**Dotted line at 1.** This is the full solution for the thermal conductivity $\kappa$ of a model metal: a cold, uniform electron liquid of roughly sodium's density, without a lattice. Electrons collide with each other and also lose momentum at a uniform rate $\eta$, measured in $KT^2$, where $K$ is the collision strength. The three curves replace the solution by a fixed profile $\psi(x)$: how strongly electrons at energy $x$ (from the chemical potential, in units of temperature) are disturbed by the heat flow. Only the size of $\psi$ is adjusted. This variational estimate can never exceed the true $\kappa$, so the highest curve is always the best choice.

**Left edge, blue against red.** Electron-electron collisions relax electrons faster the larger $|x|$ is. The true profile therefore rises less steeply than $x$. The red choice, $\psi\propto x$, puts too much of the disturbance where it is quickly destroyed, and it pays for that here.

**Top of the yellow curve.** It meets the dotted line with zero slope, because a small error in $\psi$ costs only its square in $\kappa$. Follow the curve both ways until it has dropped by 0.01: you go from about $\eta=5$ to nearly 60. One profile, solved at one point, serves a full decade.

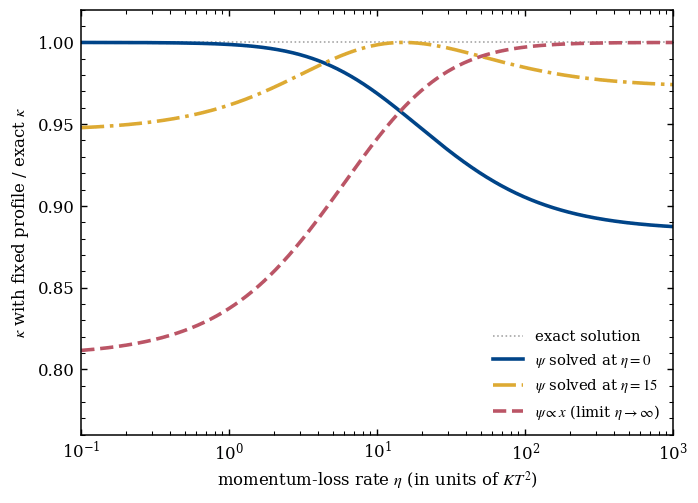

**The two crossings on yellow's flanks.** These are the places to change profile: blue to the left, yellow between, red to the right. Read the height of the lower crossing. Its distance from 1 is the largest error you make anywhere in the drawn range if you always switch in time.

**Where blue meets red.** Without yellow, you would have to change profile here, at a cost of about 4%. Yellow is almost exact at this same $\eta$, so a third profile helps most where the other two are equally poor.

**Both ends of yellow.** Suppose you don't know $\eta$ and may keep only one profile. Compare the lowest point of each curve. Yellow wins, though it is the best choice at neither edge.

**Left end of red, once more.** For a fixed profile, the thermal resistances from collisions and from momentum loss simply add. Red starts near 0.81, so with $\psi\propto x$ the collisions give $1/0.81\approx1.23$ times their resistance in the loss-free liquid. At large $\eta$ that profile is the true one. There, electron-electron collisions really do add about 23% more resistance than they would produce alone.

**Right end of blue.** Take the reciprocal here too. It tells you how much more resistance a first trace of momentum loss adds to the loss-free liquid than the same amount would produce by itself. Each process costs more when the other has shaped the profile.